# Edge peaks from uniformly distributed phases

The edge peaks in the NMR spectrum of an incommensurately modulated crystal are often taken to show that nuclei accumulate at the extreme phases of the modulation. They require no such accumulation. For a static plane wave with linear coupling, the local phase $\theta$ is uniformly distributed and shifts the resonance by $x=\nu_1\cos\theta$. Bands A and B (Fig. 1) have equal frequency widths, so the ratio of their dot counts estimates the ratio of their intensities. For continuous phases, A cuts two arcs of 11.5° each and B a single arc of 73.7°, giving a ratio of 3.2.

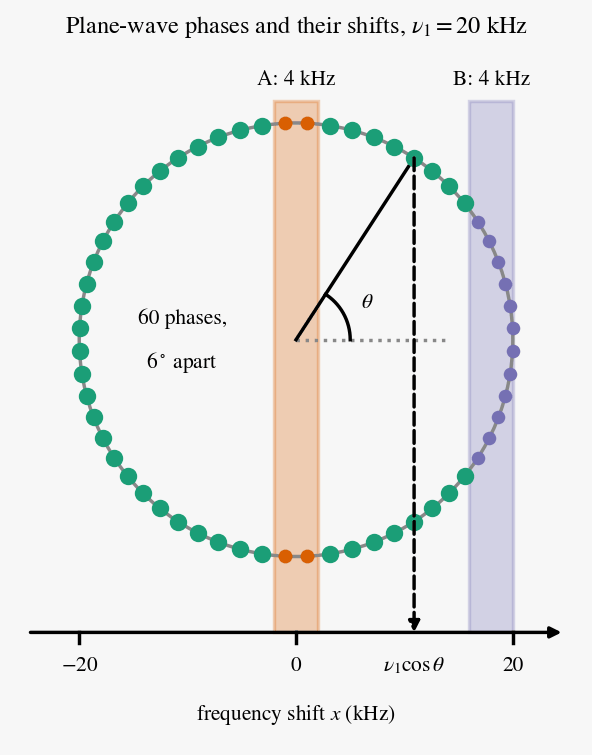

**Figure 1.** Projection of 60 equally spaced phases onto the frequency-shift axis for a model amplitude $\nu_1=20$ kHz. Orange and purple dots fall in bands A and B; teal dots fall outside both. Intrinsic line broadening is neglected.

The excess in B arises where the circle runs nearly vertically: there a change in phase hardly alters the shift. The intensity is therefore concentrated towards the edge itself. Keeping only the outer 2 kHz of B retains 70% of its nuclei, whereas halving A about its centre retains only 50%.